# The Gibbs–Thomson shift of a nanofilament: predicting the response

Adding atoms to a thin metal filament enlarges its interface with the surrounding electrolyte, whereas adding a layer to a flat electrode does not. The extra free energy shifts the equilibrium electrode potential of the filament. We derive this shift for a model electrochemical metallisation cell and then change one condition at a time. At each **Predict**, commit to a sign and a size before reading on.

## 1. The model cell

A silver filament stands on an inert contact, which exchanges no ions, and is surrounded by a silver iodide electrolyte. A flat bulk silver electrode touches the same electrolyte across a gap. At both silver surfaces the reaction is

$$\mathrm{M}^{z+}+z\,\mathrm{e}^-\rightleftharpoons\mathrm{M},$$

with $z=1$ for $\mathrm{Ag}^+$. The elementary charge $e$ is positive. The electrode potential $E$ is the potential of the metal against a fixed reference electrode. The shift is $\Delta E=E_\mathrm{f}-E_\mathrm{b}$, the equilibrium potential of the filament minus that of the bulk electrode.

The premises are these.

1. The metal is a continuum with a volume $\Omega$ per atom that does not depend on pressure. Its interface with the electrolyte is sharp and has a free energy $\gamma>0$ per unit area, independent of orientation, curvature, potential and ion activity.
2. The electrolyte conducts metal ions and no electrons, and the electrochemical potential of the ions is uniform in it. It follows the moving metal surface without storing elastic energy.
3. The filament is a circular cylinder of radius $r$ and length $L$. It exchanges atoms through its side wall at constant length and stays uniform. Its ends are left out of the area.
4. Temperature and external pressure are uniform. Charge stored at the interfaces is left out of the balances of atoms and energy.

The reference filament has $r_0=$ 2 nm and $L=$ 40 nm at $T=$ 293 K. We assume $\Omega=$ 0.017 nm³ and a reduced interface energy $\gamma_0=$ 0.2 J/m², lowered from an assumed unreduced value of 0.8 J/m². The numerical results rest on these assumed values and belong to the model cell.

## 2. From interface energy to potential

> **Predict.** One atom moves from the bulk electrode to the side wall of the filament. Does the free energy rise or fall, and how does the change depend on $r$?

It rises, because the wall grows. A body of $N$ atoms with volume $V=N\Omega$ and interface area $A$ has the free energy $G=N\mu_\mathrm{b}+\gamma A$, where $\mu_\mathrm{b}$ is the chemical potential of an atom in the bulk metal. Its own chemical potential is therefore

$$\mu=\frac{dG}{dN}=\mu_\mathrm{b}+\gamma\Omega\kappa,\qquad \kappa=\frac{dA}{dV}.\tag{1}$$

For the cylinder, $A=2\pi rL$ and $V=\pi r^2L$. For a sphere, $A=4\pi r^2$ and $V=4\pi r^3/3$. Differentiating with respect to $r$ gives

$$\kappa_\mathrm{cyl}=\frac{2\pi L}{2\pi rL}=\frac1r,\qquad \kappa_\mathrm{sph}=\frac{8\pi r}{4\pi r^2}=\frac2r,$$

and a flat electrode has $\kappa=0$. In the reference filament the added atom costs $\gamma_0\Omega/r_0=$ 10.6 meV. The interface energy averaged over all atoms of the cylinder is $\gamma A/N=2\gamma\Omega/r$, twice as much. Equilibrium concerns the exchange of the next atom, so the derivative is the quantity that enters.

> **Predict.** An atom in the filament has a higher chemical potential than an atom in the bulk. To stop it from ionising, must the filament be more positive or more negative than the bulk electrode?

Ionisation leaves electrons on the metal. To oppose it, those electrons must be given a higher energy, which requires a more negative potential.

For the calculation, write the electrochemical potential of the electrons as $\tilde\mu_\mathrm{ref}-eE$, where $\tilde\mu_\mathrm{ref}$ is its value in the reference electrode. With $\tilde\mu_\mathrm{i}$ for the ions, the reaction is at equilibrium when

$$\mu=\tilde\mu_\mathrm{i}+z\left(\tilde\mu_\mathrm{ref}-eE\right).\tag{2}$$

Write (2) once for the filament and once for the bulk electrode, and subtract. The ion terms cancel by premise 2, and the reference terms cancel as well, leaving $\mu-\mu_\mathrm{b}=-ze\,\Delta E$. With (1), this is the Gibbs–Thomson shift:

$$\boxed{\Delta E_\mathrm{cyl}=-\frac{\gamma\Omega}{ze\,r},\qquad \Delta E_\mathrm{sph}=-\frac{2\gamma\Omega}{ze\,r}.}\tag{3}$$

The reference filament has $\Delta E_0=$ −10.6 mV. On open circuit at equilibrium, it is the negative terminal of a cell made of two pieces of the same metal.

## 3. Closing the circuit

> **Predict.** A wire joins the filament's contact to the bulk electrode. Which way does the silver move?

Let $U$ be the potential of the filament minus that of the bulk electrode, as imposed by the external circuit. Transferring one atom from the filament to the bulk leaves $z$ electrons on the filament, removes $z$ electrons from the bulk electrode and passes one ion through the electrolyte. The free energy changes by

$$\Delta g=-\gamma\Omega\kappa-zeU=-ze\,(U-\Delta E).\tag{4}$$

The filament dissolves for $U>\Delta E$ and grows for $U<\Delta E$. The wire imposes $U=0$, which lies above the negative $\Delta E$. A filament short-circuited to a bulk electrode therefore dissolves spontaneously, and the driving force increases as it thins.

To attach a time to this, we add a kinetic premise. The bulk electrode stays at equilibrium, and the dissolution current density at the filament wall follows the linear law $j=(U-\Delta E)/\rho$ down to $r=0$. The area-specific resistance is assumed constant, with $\rho=$ 0.001 Ω m². Each charge $ze$ removes a volume $\Omega$, so

$$\frac{dr}{dt}=-\frac{\Omega j}{ze}=-\frac{\Omega}{ze\rho}\left(U+\frac{\gamma\Omega}{ze\,r}\right).\tag{5}$$

At $U=0$ the product $r\,dr/dt$ is constant. A filament of initial radius $r_\mathrm{i}$ then obeys $r^2=r_\mathrm{i}^2(1-t/\tau)$ and vanishes after the lifetime

$$\tau=\frac{(ze)^2\rho\,r_\mathrm{i}^2}{2\gamma\Omega^2}.\tag{6}$$

The reference value is $\tau_0=$ 0.888 s. Each change below starts again from the reference filament.

## 4. Change the radius

> **Predict.** The radius is halved. What happens to the shift and to the short-circuit lifetime?

**Reasoning.** A shell of thickness $dr$ adds the area $2\pi L\,dr$ whatever the radius, but at half the radius it contains half as many atoms. The cost per atom doubles, so the shift doubles and stays negative. The wall has half as far to retreat and moves twice as fast at each corresponding stage. The lifetime should fall to a quarter.

**Calculation.** At a radius of 1 nm, (3) gives $\Delta E=$ −21.2 mV and (6) gives $\tau=$ 0.222 s.

> **Predict.** The thin filament and the reference filament stand on the same contact, and the bulk electrode is disconnected. Do both dissolve?

With no external current, one must take up the silver that the other releases. For equal lengths and radii $r_1$ and $r_2$, the wall currents cancel when

$$r_1(U-\Delta E_1)+r_2(U-\Delta E_2)=0,\qquad U=-\frac{2\gamma\Omega}{ze\,(r_1+r_2)}.$$

The contact initially floats at −14.1 mV. This is above the equilibrium potential of the thin filament and below that of the thick one. By (4), the thin filament dissolves and the thick one grows.

## 5. Change the interface energy

> **Predict.** The reduction of the interface energy is undone, so that $\gamma$ becomes four times larger. How do the shift and the lifetime respond? What radius would restore each of them?

**Reasoning.** The geometry is unchanged, and each added piece of wall costs four times as much. The shift should become four times as negative. The wall travels the same distance at four times the speed, so the lifetime falls to a quarter. The shift depends on $\gamma/r$ and the lifetime on $r^2/\gamma$. Restoring the shift therefore takes four times the radius, while restoring the lifetime takes twice the radius.

**Calculation.** With $\gamma=$ 0.8 J/m², the shift is −42.4 mV and the lifetime is 0.222 s. The reference shift returns at a radius of 8 nm, and the reference lifetime at 4 nm.

Read in the other direction, reducing the interface energy moves the equilibrium potential up towards the bulk value and lengthens retention. For any $\gamma>0$, however, (4) gives $\Delta g<0$ at short circuit. The reduction slows the dissolution without reversing it.

## 6. Change the shape

Here a sphere touches the inert contact at a point and follows the same kinetic law as the cylinder.

> **Predict.** The cylinder is replaced by a sphere of the same radius. Is the shift larger or smaller in magnitude?

**Reasoning.** The wall of a cylinder curves in one direction and the surface of a sphere in two, so $\kappa$ doubles. The shift doubles, the surface retreats twice as fast at each radius, and the lifetime is half that given by (6).

**Calculation.** The sphere has $\Delta E=$ −21.2 mV and $\tau=$ 0.444 s.

> **Predict.** Instead, all the silver of the reference filament gathers into one sphere. Does the shift still double?

**Reasoning.** Two effects now compete. The spherical shape supplies a factor of 2, but the radius $R$ of the sphere exceeds $r_0$. The shift shrinks in magnitude if $R>2r_0$, and a sufficiently long filament holds enough silver for that.

**Calculation.** Conservation of volume, $4\pi R^3/3=\pi r_0^2L$, gives

$$R=\left(\frac{3r_0^2L}{4}\right)^{1/3},\qquad \frac{\Delta E_\mathrm{sph}}{\Delta E_0}=\frac{2r_0}{R}=\left(\frac{32\,r_0}{3L}\right)^{1/3}.$$

The response changes sign at $L=32r_0/3=$ 21.3 nm. The reference filament is longer than this. It forms a sphere with $R=$ 4.93 nm and $\Delta E=$ −8.60 mV, which is 0.811 times the reference shift. The lifetime becomes $\tau_0R^2/(2r_0^2)=$ 2.70 s.

## 7. Change the charge of the ion

> **Predict.** The model ion is given $z=2$, with $\gamma$, $\Omega$ and $\rho$ unchanged. Does the cost of an added atom change? Does the shift?

**Reasoning.** Equation (1) contains no charge, so the cost per atom is the same. That energy is now balanced by two electrons, and each needs half the potential difference. The shift halves. At short circuit the current density halves too, and each atom needs twice the charge to leave. The lifetime should be four times as long.

**Calculation.** Equations (3) and (6) give $\Delta E=$ −5.31 mV and $\tau=$ 3.55 s.

## 8. Change the ion activity

> **Predict.** The activity $a$ of the silver ions is raised tenfold throughout the model electrolyte, with $\rho$ unchanged. Does this protect the filament against the bulk electrode?

**Reasoning.** A higher ion activity favours deposition, so the equilibrium potential of the filament rises. The bulk electrode is in the same electrolyte and its potential rises equally. The difference should not respond.

**Calculation.** Write $\tilde\mu_\mathrm{i}=\mu_\mathrm{i}^\circ+k_\mathrm{B}T\ln a+ze\phi$, where $\mu_\mathrm{i}^\circ$ is the standard chemical potential of the ion, $k_\mathrm{B}$ is Boltzmann's constant and $\phi$ is the inner potential of the electrolyte. Take a reference electrode that does not respond to silver ions, so that $\tilde\mu_\mathrm{ref}+e\phi$ is constant. Collecting the constants into $E^\circ$ turns (2) into the Nernst equation with a curvature term:

$$E=E^\circ+\frac{k_\mathrm{B}T}{ze}\ln a-\frac{\gamma\Omega\kappa}{ze}.\tag{7}$$

A tenfold activity raises both electrodes by 58.1 mV and leaves $\Delta E$ at −10.6 mV.

By (7), multiplying the activity by $\exp[\gamma_0\Omega/(r_0k_\mathrm{B}T)]=$ 1.52 lifts the filament to the potential that the bulk electrode had before. The bulk electrode has then moved up by the same amount, so the short-circuited filament dissolves as it did.

## 9. Change the temperature

> **Predict.** The cell is warmed by $\Delta T=$ 100 K. The filament keeps its atoms and expands freely, and $\gamma$ is held fixed. The factor $k_\mathrm{B}T/(ze)$ in (7) grows by 34.1 per cent. Does the shift grow by as much?

**Reasoning.** Temperature does not appear explicitly in (3). It acts through $\Omega$, which grows as the cube of a length, and through $r$, which grows as its first power. The magnitude of the shift should increase by about twice the linear thermal strain.

**Calculation.** We use the compiled linear expansion coefficient of silver, $\alpha=$ 18.9 ppm/K at 293 K (Kaye and Laby Online, NPL), and take the expansion as linear over the interval. Lengths are multiplied by $s=1+\alpha\Delta T$, so

$$\frac{\Delta E}{\Delta E_0}=\frac{s^3}{s}=(1+\alpha\Delta T)^2.$$

The magnitude grows by 0.378 per cent, from 10.61 mV to 10.65 mV.

> **Predict.** The warming is repeated, but the interface now has an entropy $\sigma$ per unit area, so that $\gamma=\gamma_0-\sigma\Delta T$. Can the response change sign?

**Reasoning.** A falling $\gamma$ reduces the magnitude of the shift, while expansion increases it. The larger of the two relative changes decides the sign.

**Calculation.** The ratio becomes

$$\frac{\Delta E}{\Delta E_0}=\left(1-\frac{\sigma\Delta T}{\gamma_0}\right)(1+\alpha\Delta T)^2.$$

Its slope at $\Delta T=0$ is $2\alpha-\sigma/\gamma_0$, which changes sign at $\sigma=2\alpha\gamma_0=$ 7.56 × 10⁻⁶ J/(m² K). An assumed $\sigma=$ 0.0001 J/(m² K) exceeds this threshold. The magnitude of the shift then falls by 4.64 per cent, to 10.12 mV.

## 10. Change the applied voltage

> **Predict.** The short circuit is replaced by $U=\Delta E_0/2$, a negative voltage that cancels half of the initial driving force. Does the lifetime double?

**Reasoning.** The initial rate of dissolution halves. As the filament thins, the curvature term in (5) grows while $U$ stays fixed, so the voltage cancels a decreasing fraction of it. The lifetime should increase by a factor between 1 and 2. In the same way, the positive voltage $U=-\Delta E_0$ doubles the initial rate and should multiply the lifetime by a factor between 1/2 and 1.

**Calculation.** With $x=r/r_0$ and $u=U/|\Delta E_0|$, equation (5) reads

$$\frac{dx}{dt}=-\frac{1}{2\tau_0}\left(u+\frac1x\right).$$

For $u>-1$ the bracket is positive over $0<x\le1$, and the filament vanishes after

$$\tau(u)=2\tau_0\int_0^1\frac{x\,dx}{1+ux}=2\tau_0\,\frac{u-\ln(1+u)}{u^2}.\tag{8}$$

This tends to $\tau_0$ as $u\to0$. At $u=-1/2$, or $U=$ −5.31 mV, the lifetime is multiplied by 1.55. At $u=1$, or $U=$ 10.6 mV, it is multiplied by 0.614. Both factors lie within the predicted bounds.

> **Predict.** The lifetime (8) diverges as $u\to-1$. Does the voltage $U=\Delta E_0$ hold the radius in a stable equilibrium?

**Reasoning.** A slightly thinner filament has a more negative equilibrium potential, so $U$ lies above it and the filament thins further. A slightly thicker one has its equilibrium potential above $U$ and grows further. The equilibrium should be unstable.

**Calculation.** For $U<0$, the rate (5) vanishes at the critical radius

$$r_\mathrm{c}=\frac{\gamma\Omega}{ze\,|U|}.$$

The derivative of $dr/dt$ with respect to $r$ is $\gamma\Omega^2/[(ze)^2\rho r^2]>0$, so a departure from $r_\mathrm{c}$ grows. At $U=\Delta E_0$ the critical radius is $r_0$ itself. At $U=2\Delta E_0=$ −21.2 mV it is 1 nm: the reference filament grows, while a filament thinner than this critical radius dissolves.

The plot below shows the rate (5) against the radius for four voltages, with $\gamma_0$, $\Omega$, $\rho$ and $z$ at their reference values. At $U=0$ and $U=-\Delta E_0$ the rate is negative at every radius, and the dissolution speeds up as the filament thins. A negative voltage lifts the curve, which crosses zero at 2 nm for $U=\Delta E_0$ and at 1 nm for $U=2\Delta E_0$; both crossings have a positive slope, so the radius moves away from them on either side.

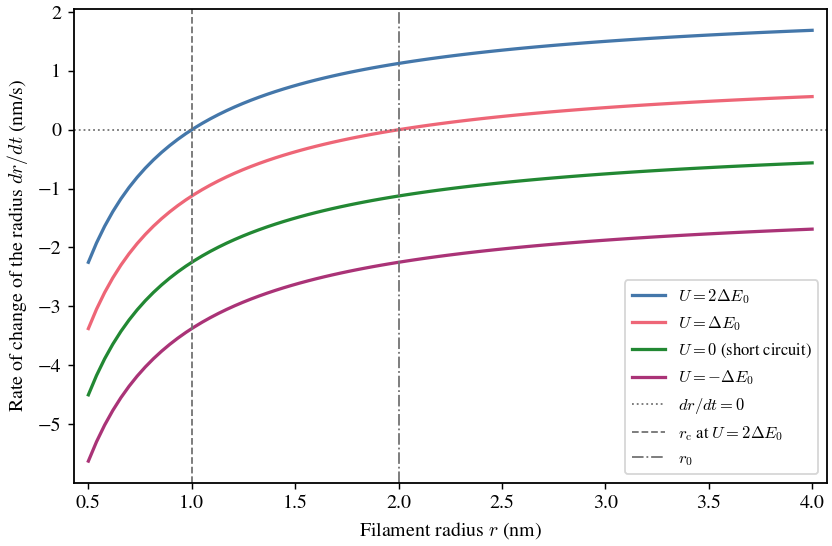

## 11. The responses side by side

The shifts in the table refer to the initial radius and rest on premises 1 to 4, with the sphere replacing the cylinder where stated. The lifetimes rest in addition on the linear kinetic law with fixed $\rho$, and refer to short circuit unless a voltage is given.

| Change at fixed temperature | Shift (mV) | Lifetime (s) |
|---|---|---|
| None | −10.6 | 0.888 |
| Radius halved | −21.2 | 0.222 |
| Interface energy four times larger | −42.4 | 0.222 |
| Sphere of the same radius | −21.2 | 0.444 |
| Sphere of the same volume | −8.60 | 2.70 |
| Doubly charged ion | −5.31 | 3.55 |
| Ion activity ten times larger | −10.6 | 0.888 |
| Voltage $U=\Delta E_0/2$ | −10.6 | 1.37 |
| Voltage $U=-\Delta E_0$ | −10.6 | 0.545 |